A shortcut calculation puts an excited state of a molecule 0.04 eV too high. Two simplifications could be to blame. How would you find out which?

Take a model with just two states: a lower one, with one electron lifted, and an upper one, with two. Their interaction pushes the lower state down by roughly the product of the two links between them, out and back, divided by the energy gap. The shortcut may have ignored that the interaction also moves the upper state 3 eV closer (solid line), or that it strengthens one link by 0.42 eV (dashed line). These sizes were chosen so that both omissions cause the same error at the black dot.

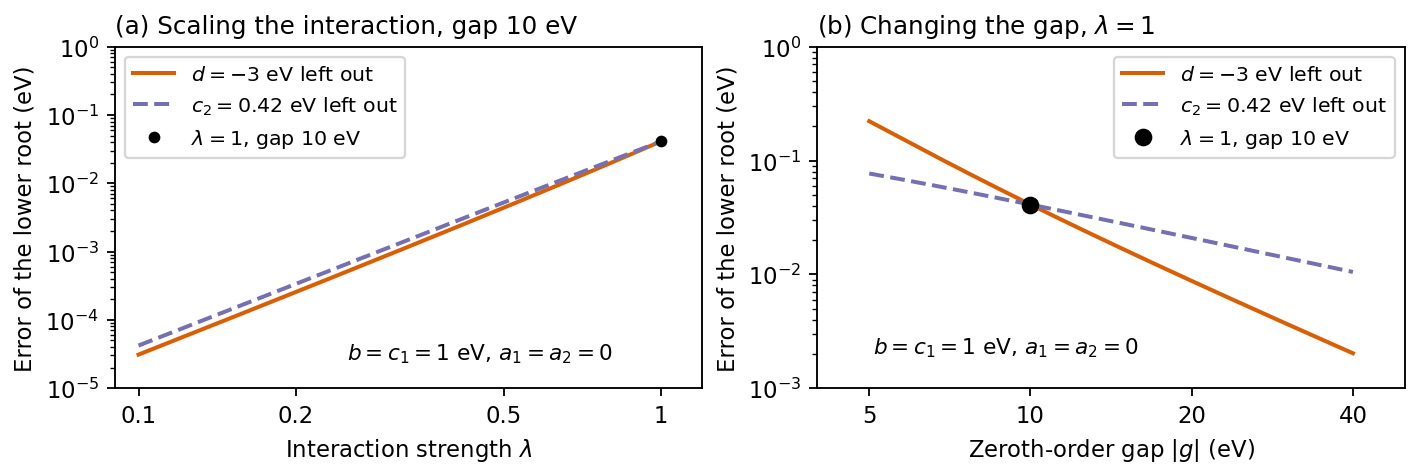

One plan is to weaken the interaction and watch the error shrink. In panel (a) both errors fall roughly as the cube of the interaction strength, so the lines nearly coincide. Divide out that cube, and a tenfold weakening barely changes the link error but lowers the shift error by a quarter. A real clue, but faint: the two errors then differ by only about 0.00001 eV.

The better plan is to leave the interaction alone and widen the starting gap. A missing piece of a link costs about 0.42 eV² divided by the gap, so going from 10 to 40 eV should cut the error fourfold. A missing shift matters less and less as the gap grows, because 3 eV becomes a smaller fraction of it. Follow the solid line in panel (b) from the dot to its right-hand end and work out its fall. It beats even the sixteenfold drop of an inverse-square law, since at 10 eV the shift still takes away nearly a third of the gap.

So run the full and shortcut calculations at 10, 20 and 40 eV, and multiply each error by its gap. If the product stays nearly constant, the link is to blame; if it collapses, the shift is. Change the gap by hand, inside the equations: altering the molecule itself would generally change the links and the shift too.